# Stacking-fault fringes in Laue geometry: extinction length, fault phase and thickness from one scan

## Premises and notation

A crystal plate fills $0\le z\le t$ and is cut by one plane fault. The results hold under four premises.

1. A monochromatic plane X-ray wave of wavelength $\lambda$ enters through the face $z=0$. Its wave vector lies in the $xz$-plane and its electric field points along $y$.
2. The reciprocal-lattice vector $\mathbf h$ of the reflection points along $x$ and has length $1/d$ (symmetric Laue geometry). The glancing angle $\theta$ meets the Bragg condition $2d\sin\theta=\lambda$.
3. Two waves are excited, and their amplitudes vary slowly enough to obey the first-order Takagi equations. The susceptibility $\chi$ is real, so there is no absorption.
4. The fault has no thickness, contains the $x$-direction and makes an angle $\psi$ with the faces. The crystal on its exit side is rigidly displaced by a vector $\mathbf R$.

Waves are written as $\exp(2\pi i\,\mathbf k\cdot\mathbf r)$ with $|\mathbf k|=1/\lambda$, and the susceptibility as $\sum_{\mathbf h}\chi_h\exp(2\pi i\,\mathbf h\cdot\mathbf r)$. The extinction length $\Lambda_0$ and the fault phase $\alpha$ are

$$\Lambda_0=\frac{\lambda\cos\theta}{|\chi_h|},\qquad \alpha=2\pi\,\mathbf h\cdot\mathbf R .$$

Projected on the exit face, the fault covers a band of width $W=t/\tan\psi$ with centre line $y=y_c$. At a position $y$ in the band it lies at the depth $t_1=t/2+(y-y_c)\tan\psi$, with a thickness $t_2=t-t_1$ behind it. Three abbreviations are used:

$$\tau=\frac{t}{\Lambda_0},\qquad B=\sin^2\pi\tau,\qquad S=\sin^2\frac{\alpha}{2}.$$

The reduced phase $\alpha_0$ is the angle between $0$ and $\pi$ that has the same cosine as $\alpha$.

## Statement

**Fringe law.** The fraction of the incident intensity that leaves in the diffracted beam is

$$I_h=\sin^2\frac{\pi t}{\Lambda_0}-\sin^2\frac{\alpha}{2}\,\sin\frac{2\pi t_1}{\Lambda_0}\,\sin\frac{2\pi t_2}{\Lambda_0}\tag{1}$$

inside the band, and $B$ outside it. As a function of position,

$$I_h=B+\frac S2\left[\cos2\pi\tau-\cos\frac{2\pi(y-y_c)}{p}\right],\qquad p=\frac{\Lambda_0}{2\tan\psi}.\tag{2}$$

The fringes have the period $\Lambda_0/2$ in the depth of the fault and the period $p$ on the exit face. They vanish when $\mathbf h\cdot\mathbf R$ is an integer. Otherwise the centre line is a minimum, and the minima and maxima have the levels

$$I_-=B(1-S),\qquad I_+=B+S(1-B).\tag{3}$$

**Inversion.** Let $\tau>1$, and let neither $\tau$ nor $\mathbf h\cdot\mathbf R$ be an integer. The band then holds $2m+1$ minima, where $m$ is the integer part of $\tau$. Their measured positions $y_n$, with $n=-m,\dots,m$, give the least-squares period and the extinction length:

$$p=\frac1Q\sum_n n\,y_n,\qquad Q=\sum_n n^2,\qquad \Lambda_0=2p\tan\psi.\tag{4}$$

Let a detector record $KI_h$ counts, with an unknown scale $K$. Call the counts $N_0$ outside the band, $N_-$ at a minimum and $N_+$ at a maximum, and put $r=N_-/N_0$ and $D=N_+-N_-$. Then

$$\cos\alpha_0=2r-1,\qquad B=\frac{N_0-N_-}{D},\qquad K=\frac{N_0}{B}.\tag{5}$$

The reduced thickness is one of two values,

$$\tau=m+f\quad\text{or}\quad\tau=m+1-f,\qquad f=\frac1\pi\arcsin\sqrt B,\tag{6}$$

and the independent estimate $\tau_W=W/2p$ from the width of the band decides between them. The thickness is $t=\tau\Lambda_0$.

**Errors.** Let all readings be independent, let each position have the standard error $\sigma_y$, and let each count have a variance equal to its mean (Poisson statistics). To first order in the errors, and for $0<B<1$ and $0<r<1$,

$$\frac{\sigma_\Lambda}{\Lambda_0}=\frac{\sigma_p}{p}=\frac{\sigma_y}{p\sqrt Q},\qquad \sigma_\alpha^2=\frac{1+r}{(1-r)\,N_0},\tag{7}$$

$$\sigma_B^2=\frac{N_0+B^2N_++(1-B)^2N_-}{D^2},\qquad \sigma_\tau=\frac{\sigma_B}{2\pi\sqrt{B(1-B)}},\tag{8}$$

$$\left(\frac{\sigma_t}{t}\right)^2=\left(\frac{\sigma_p}{p}\right)^2+\left(\frac{\sigma_\tau}{\tau}\right)^2.\tag{9}$$

## The problem: an inclined fault in synthetic quartz

A plate of synthetic α-quartz at 298 K has faces perpendicular to the $c$ axis. It contains a fault parallel to $(1\bar101)$ and is set for the reflection $11\bar20$ at a wavelength of 0.71 Å. The lattice constants are $a$ = 4.9137 Å and $c$ = 5.4047 Å (compiled values, Sutter 2016). They and the wavelength are treated as free of error.

The readings below were made up for this exercise and rounded as data are. The fault is a model fault, and the values inferred from the readings belong to the model and are not measured properties of quartz.

A scan along $y$ finds a band of width $W$ = 281 µm, with a standard error $\sigma_W$ = 3 µm. The band holds seven minima. Their positions, counted from an arbitrary origin, each have a standard error of 0.5 µm.

| $n$ | −3 | −2 | −1 | 0 | 1 | 2 | 3 |
|---|---|---|---|---|---|---|---|
| $y_n$ (µm) | 57.4 | 94.2 | 132.8 | 169.8 | 208.6 | 246.2 | 283.3 |

Three further readings, of equal exposure, are taken as point readings free of background.

| Place | Counts |
|---|---|
| outside the band, $N_0$ | 13300 |
| central minimum, $N_-$ | 3270 |
| neighbouring maximum, $N_+$ | 18220 |

The task is to find the extinction length, the fault phase, the thickness and the count scale, each with its standard error, and to say what follows for $\mathbf R$.

## Solution

| Quantity | Estimate | Standard error |
|---|---|---|
| fringe period $p$ (µm) | 37.77 | 0.09 |
| extinction length $\Lambda_0$ (µm) | 95.94 | 0.24 |
| modulus of $\chi_h$ | 7.323 × 10⁻⁷ | 1.8 × 10⁻⁹ |
| reduced phase $\alpha_0$ (rad) | 2.104 | 0.011 |
| $\alpha_0/2\pi$ | 0.3349 | 0.0018 |
| reduced thickness $\tau$ | 3.6945 | 0.0033 |
| thickness $t$ (µm) | 354.4 | 0.9 |
| count scale $K$ | 19824 | 191 |

**Geometry.** In a hexagonal lattice with basis $\mathbf a_1,\mathbf a_2,\mathbf c$, the vector $\mathbf h$ of $11\bar20$ is parallel to $\mathbf a_1+\mathbf a_2$ and has length $2/a$. Hence $d$ = 2.4569 Å and $\theta$ = 8.31°. The reciprocal-lattice vector of $(1\bar101)$ has the component $1/c$ along the plate normal. Its component in the plane of the plate has length $2/(\sqrt3\,a)$ and is perpendicular to $\mathbf h$. The fault therefore contains the direction of $\mathbf h$, as premise 4 demands, and

$$\tan\psi=\frac{2c}{\sqrt3\,a}.$$

This gives $\tan\psi$ = 1.2701 and $\psi$ = 51.78°.

**Extinction length.** Seven minima mean $m=3$ and $Q$ = 28. Equation (4) gives $p$ and $\Lambda_0$, and the definition of $\Lambda_0$ gives $|\chi_h|$. The mean of the positions is $y_c$ = 170.3 µm. The squared residuals $(y_n-y_c-np)^2$ add up to 5.2 times $\sigma_y^2$. For seven readings and two fitted parameters the expected value of this factor is 5.

**Phase.** The counts give $r$ = 0.2459, so that $S=1-r$ = 0.7541 and $\alpha_0$ = 120.5°, with a standard error of 0.6°. This step uses neither the thickness nor the extinction length nor the inclination.

**Thickness.** Equation (5) gives $B$ = 0.671 with $\sigma_B$ = 0.010. The two candidates in (6) are 3.306 and 3.694. The width of the band gives $\tau_W$ = 3.720 with a standard error of 0.041. In units of the standard error of the difference, $\tau_W$ lies 10.1 from the first candidate and 0.6 from the second, so the second is taken. The width alone would give $t=W\tan\psi$ = 356.9 µm with an error of 3.8 µm, which is 4.0 times the error reached with the counts and the fringe period.

The choice between the two candidates is made at the edge of the band, where the plot shows the counts $KI_h$ from the minimum $n=2$ outwards, with $p$, $y_c$, $S$ and $K$ fixed at their estimates. Both candidates give the same minima and the same levels $N_-$, $N_+$ and $N_0$, but for $\tau$ = 3.306 the fringes end at $y$ = 295 µm, while for $\tau$ = 3.694 they pass through one more maximum and end at 310 µm. Only the second agrees with the edge $y_c+W/2$ = 311 µm given by the width of the band.

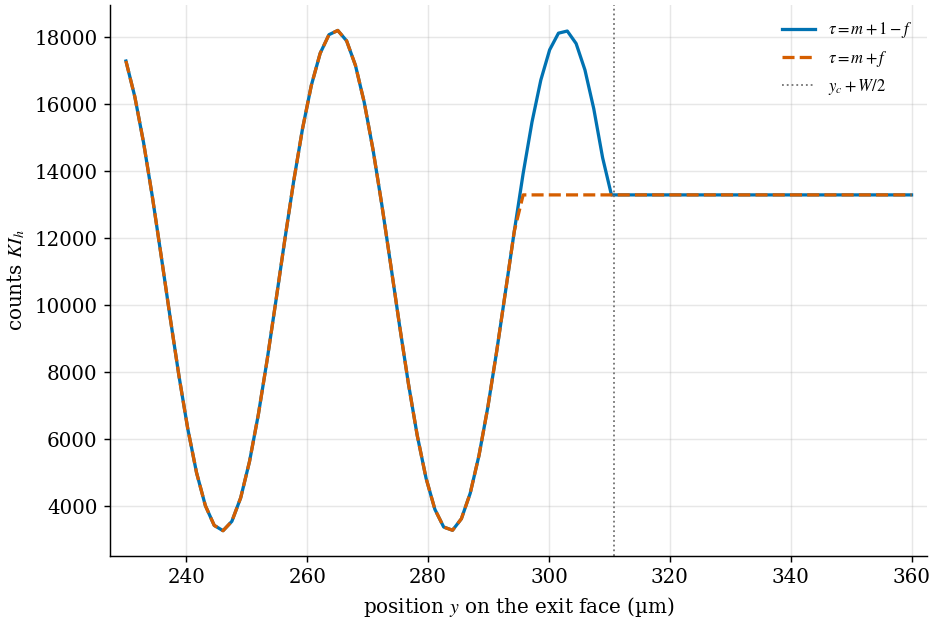

**Displacement.** Equation (1) is even in $\alpha$ and has the period $2\pi$. The data thus fix $\mathbf h\cdot\mathbf R$ up to its sign and an added integer, and they carry no information on the components of $\mathbf R$ perpendicular to $\mathbf h$. The component along $\mathbf h$ is

$$R_x=d\left(\pm\frac{\alpha_0}{2\pi}+j\right),\qquad j\ \text{an integer},$$

and its smallest possible magnitude is 0.823 Å, with an error of 0.004 Å. Among the fractions with denominators up to 6, the nearest to $\alpha_0/2\pi$ is $1/3$, at 0.9 standard errors. The next nearest is $2/5$, at 37 standard errors.

The value $1/3$ can be tested with the third-order reflection $33\bar60$, which is accessible because $3\lambda<2d$. Its phase is $3\alpha$, so its fringes vanish if $\mathbf h\cdot\mathbf R=\pm1/3$. By (3) their height $I_+-I_-$ is $\sin^2(3\alpha_0/2)$. For any $\alpha_0$ within two standard errors of the estimate this is at most 0.0023, against 0.75 in the first order.

## Proof of the fringe law

Write the field as $E_0\exp(2\pi i\,\mathbf k_0\cdot\mathbf r)+E_h\exp(2\pi i\,\mathbf k_h\cdot\mathbf r)$, with $\mathbf k_h=\mathbf k_0+\mathbf h$. At the Bragg angle both wave vectors have the length $1/\lambda$, and the Takagi equations in the undisplaced crystal read

$$\left(\cos\theta\,\partial_z-\sin\theta\,\partial_x\right)E_0=\frac{i\pi}{\lambda}\left(\chi_0E_0+\chi_{-h}E_h\right),$$

$$\left(\cos\theta\,\partial_z+\sin\theta\,\partial_x\right)E_h=\frac{i\pi}{\lambda}\left(\chi_hE_0+\chi_0E_h\right).$$

The entrance condition is $E_0=1$, $E_h=0$. Neither this condition nor the depth of the fault depends on $x$, so the amplitudes do not depend on $x$. The equations contain no derivative with respect to $y$. Each value of $y$ therefore poses a separate problem in $z$, with its own depth $t_1$.

The terms in $\chi_0$ multiply both amplitudes by $\exp(i\pi\chi_0z/\lambda\cos\theta)$. This factor has modulus one and is divided out. Since $\chi$ is real, $\chi_{-h}=\chi_h^*$, and a shift of the origin along $x$ makes $\chi_h$ real and positive. Behind the fault the susceptibility is $\chi(\mathbf r-\mathbf R)$, which replaces $\chi_h$ by $\chi_he^{-i\alpha}$ and $\chi_{-h}$ by $\chi_{-h}e^{i\alpha}$. With the variable $\varphi=\pi z/\Lambda_0$,

$$\frac{d}{d\varphi}\begin{pmatrix}E_0\\E_h\end{pmatrix}=i\,G_\alpha\begin{pmatrix}E_0\\E_h\end{pmatrix},\qquad G_\alpha=\begin{pmatrix}0&e^{i\alpha}\\e^{-i\alpha}&0\end{pmatrix},$$

where $G_0$ takes the place of $G_\alpha$ in front of the fault. The square of $G_\alpha$ is the unit matrix, so a layer of reduced thickness $\varphi$ acts on the amplitudes through

$$U_\alpha(\varphi)=e^{i\varphi G_\alpha}=\begin{pmatrix}\cos\varphi&ie^{i\alpha}\sin\varphi\\ie^{-i\alpha}\sin\varphi&\cos\varphi\end{pmatrix}.$$

This matrix is unitary, so $|E_0|^2+|E_h|^2=1$ at every depth. Both beams make the same angle with the plate normal, and $I_h=|E_h|^2$ at the exit face is the diffracted fraction.

Put $\varphi_1=\pi t_1/\Lambda_0$ and $\varphi_2=\pi t_2/\Lambda_0$. The first layer turns $(1,0)$ into $(\cos\varphi_1,\ i\sin\varphi_1)$. The amplitudes are continuous at the fault because the coefficients of the equations are bounded. Applying $U_\alpha(\varphi_2)$ gives

$$E_h(t)=i\left(\sin\varphi_1\cos\varphi_2+e^{-i\alpha}\cos\varphi_1\sin\varphi_2\right).$$

Its squared modulus is

$$I_h=\sin^2\varphi_1\cos^2\varphi_2+\cos^2\varphi_1\sin^2\varphi_2+\tfrac12\cos\alpha\,\sin2\varphi_1\sin2\varphi_2 .$$

For $\cos\alpha=1$ the right side is $\sin^2(\varphi_1+\varphi_2)$. Substituting $\cos\alpha=1-2\sin^2(\alpha/2)$ therefore gives (1). Outside the band the whole thickness is either displaced or undisplaced. These are the cases $t_1=0$ and $t_2=0$, and both give $I_h=B$.

To reach (2), use

$$\sin2\varphi_1\sin2\varphi_2=\tfrac12\left[\cos2(\varphi_1-\varphi_2)-\cos2(\varphi_1+\varphi_2)\right].$$

Here $2(\varphi_1+\varphi_2)=2\pi\tau$ is constant, while

$$2(\varphi_1-\varphi_2)=\frac{4\pi}{\Lambda_0}\left(t_1-\frac t2\right)=\frac{2\pi(y-y_c)}{p}.$$

This argument grows by $2\pi$ when $t_1$ grows by $\Lambda_0/2$. The oscillating term carries the factor $S=\sin^2(\pi\,\mathbf h\cdot\mathbf R)$, which is zero for integer $\mathbf h\cdot\mathbf R$. For $S>0$ the minima lie at $y=y_c+np$ and the maxima halfway between them. Setting the position-dependent cosine equal to $+1$ and to $-1$, with $\cos2\pi\tau=1-2B$, gives (3).

## Proof of the inversion

The half-width of the band is $W/2=t/(2\tan\psi)=\tau p$. The minimum of index $n$ lies inside the band when $|n|<\tau$, which gives the number $2m+1$. The same relation gives the estimate $\tau_W=W/2p$.

The least-squares line minimises $\sum_n(y_n-y_c-np)^2$. Because $\sum_n n=0$, the two normal equations separate. One makes $y_c$ the mean of the positions, and the other is the formula for $p$ in (4).

By (3) the expected counts are

$$N_0=KB,\qquad N_-=KB(1-S),\qquad N_+=KB+KS(1-B).$$

The ratio of the first two is $r=1-S=\cos^2(\alpha/2)$, so $\cos\alpha_0=2r-1$. The differences are $N_0-N_-=KBS$ and $D=KS$, and their ratio is $B$. Then $K=N_0/B$, which completes (5). Between $m$ and $m+1$ the equation $\sin^2\pi\tau=B$ has the two solutions (6), which coincide for $B=1$.

## How the errors carry through

For a function $g$ of independent readings $q_i$ with standard errors $\sigma_i$, first-order propagation gives $\sigma_g^2=\sum_i(\partial g/\partial q_i)^2\sigma_i^2$. The covariance of two such functions is the same sum with the product of their derivatives in place of the square. The variance of each count is estimated by the count itself.

**Period and extinction length.** From (4), $\partial p/\partial y_n=n/Q$, so

$$\sigma_p^2=\frac{\sigma_y^2}{Q^2}\sum_n n^2=\frac{\sigma_y^2}{Q},\qquad Q=\frac{m(m+1)(2m+1)}{3}.$$

The extinction length is proportional to $p$ and $|\chi_h|$ to $1/p$. Both have the relative error $\sigma_p/p$, which here is 0.25 %. The central minimum has the weight zero in $p$, and the outermost minima have the largest weights.

**Phase.** Differentiating $\cos\alpha_0=2r-1$, with $\sin\alpha_0=2\sqrt{r(1-r)}$, gives $d\alpha_0=-dr/\sqrt{r(1-r)}$. Hence

$$\frac{\partial\alpha_0}{\partial N_-}=-\frac{1}{N_0\sqrt{r(1-r)}},\qquad \frac{\partial\alpha_0}{\partial N_0}=\frac{r}{N_0\sqrt{r(1-r)}}.\tag{10}$$

With the variances $N_-=rN_0$ and $N_0$,

$$\sigma_\alpha^2=\frac{rN_0+r^2N_0}{N_0^2\,r(1-r)}=\frac{1+r}{(1-r)\,N_0},$$

as stated in (7). Since $N_0=K\sin^2\pi\tau$, this error is smallest, at fixed $K$ and $\alpha_0$, when $\tau$ is half an odd integer. For small phases $1-r\approx\alpha_0^2/4$, so that $\sigma_\alpha^2\approx8/(\alpha_0^2N_0)$. The first-order error then equals the phase itself at $\alpha_0\approx(8/N_0)^{1/4}$. With the present $N_0$ this is 0.16 rad, or a distance of 0.025 between $\mathbf h\cdot\mathbf R$ and the nearest integer.

**Thickness.** The derivatives of $B$ follow from (5):

$$\frac{\partial B}{\partial N_0}=\frac1D,\qquad \frac{\partial B}{\partial N_+}=-\frac BD,\qquad \frac{\partial B}{\partial N_-}=-\frac{1-B}{D}.\tag{11}$$

Squaring them and weighting each with its count gives $\sigma_B$ in (8). Further, $dB=\pi\sin(2\pi\tau)\,d\tau$ and $|\sin2\pi\tau|=2\sqrt{B(1-B)}$, which gives $\sigma_\tau$.

Once the branch is chosen, $\tau$ comes from the counts and $\Lambda_0$ from the positions. The two are independent, and their relative errors add in quadrature in $t=\tau\Lambda_0$, which is (9). Here $\sigma_\tau/\tau$ is 0.091 %, smaller than $\sigma_p/p$. The positions account for 88 % of the variance of $t$. In the same way the relative error of $\tau_W$ is the quadrature sum of $\sigma_W/W$ and $\sigma_p/p$.

**Count scale.** Differentiating $K=N_0/B$ with the help of (11) gives the derivatives $1/S$, $(1-B)/(BS)$ and $-r/(BS)$ with respect to $N_+$, $N_-$ and $N_0$. Therefore

$$\sigma_K^2=\frac{1}{S^2}\left[N_++\frac{(1-B)^2}{B^2}N_-+\frac{r^2}{B^2}N_0\right].$$

**Correlation.** The estimates of $\alpha_0$ and $B$ share the counts $N_0$ and $N_-$. From (10) and (11),

$$\operatorname{cov}(\alpha_0,B)=\frac{rN_0+(1-B)N_-}{DN_0\sqrt{r(1-r)}}=\frac{2-B}{D}\cot\frac{\alpha_0}{2}.$$

Division by $\pi\sin2\pi\tau$ turns this into the covariance of $\alpha_0$ and $\tau$. On the chosen branch $\sin2\pi\tau$ is negative, and the correlation coefficient of $\alpha_0$ and $\tau$ is -0.46.

## Systematic shifts

**Background.** Suppose that an unnoticed background $b$ is added to each of the three counts. The differences in (5) do not change, so $B$ and $\tau$ keep their values. Adding the two derivatives (10) gives, to first order in $b$,

$$\Delta\alpha_0=-\frac{b}{N_0}\sqrt{\frac{1-r}{r}}=-\frac{b}{N_0}\tan\frac{\alpha_0}{2}.$$

A background lowers the inferred phase. The shift reaches one standard error at $b$ = 85 counts.

**Slit width.** Suppose that each reading is an average over a window of width $w<p$, which lies outside the band for $N_0$ and inside it for $N_+$ and for every minimum. The outermost minima are $(\tau-m)p$ from the edges of the band, so this requires $w/2<(\tau-m)p$. Averaging the position-dependent cosine in (2) multiplies it by

$$1-\varepsilon=\frac{\sin(\pi w/p)}{\pi w/p}.$$

Under these conditions the minima stay in place, so $\Lambda_0$ is unchanged. The count $N_-$ rises by $\varepsilon D/2$, the count $N_+$ falls by the same amount, and $N_0$ keeps its value. With $D/N_0=S/B$, equations (10) and (11) give, to first order in $\varepsilon$,

$$\Delta\alpha_0=-\frac{\varepsilon}{2B}\tan\frac{\alpha_0}{2},\qquad \Delta\tau=\frac{\varepsilon\,(B-\tfrac12)}{\pi\sin2\pi\tau}.$$

For an assumed window of 4 µm, which meets both bounds on $w$, $\varepsilon$ = 0.018. The shift of the phase is then -0.024 rad, larger in magnitude than $\sigma_\alpha$. The shift of $\tau$ is -0.0011, smaller in magnitude than $\sigma_\tau$.

**Inclination.** Suppose that the faces are miscut by a small rotation about $x$, so that $\psi$ is in error by $\Delta\psi$. The estimates of $\alpha_0$ and $\tau$ do not contain $\psi$. Both $\Lambda_0$ and $t$ are proportional to $\tan\psi$, and so

$$\frac{\Delta\Lambda_0}{\Lambda_0}=\frac{\Delta t}{t}=\frac{\Delta\psi}{\sin\psi\cos\psi}.$$

The shift of $\Lambda_0$ equals its standard error at $\Delta\psi$ = 0.070°.

## Comparison with the generating model

The readings were made from (2) with the assumed values $\Lambda_0$ = 96 µm, $t$ = 355 µm, $\mathbf h\cdot\mathbf R=1/3$ and $K$ = 20000. Offsets imitating the reading errors were added before rounding. In units of their standard errors, the estimates differ from these values by -0.26 for $\Lambda_0$, -0.60 for $t$, 0.86 for $\alpha_0$ and -0.92 for $K$. Each of the four parameters is recovered within one standard error.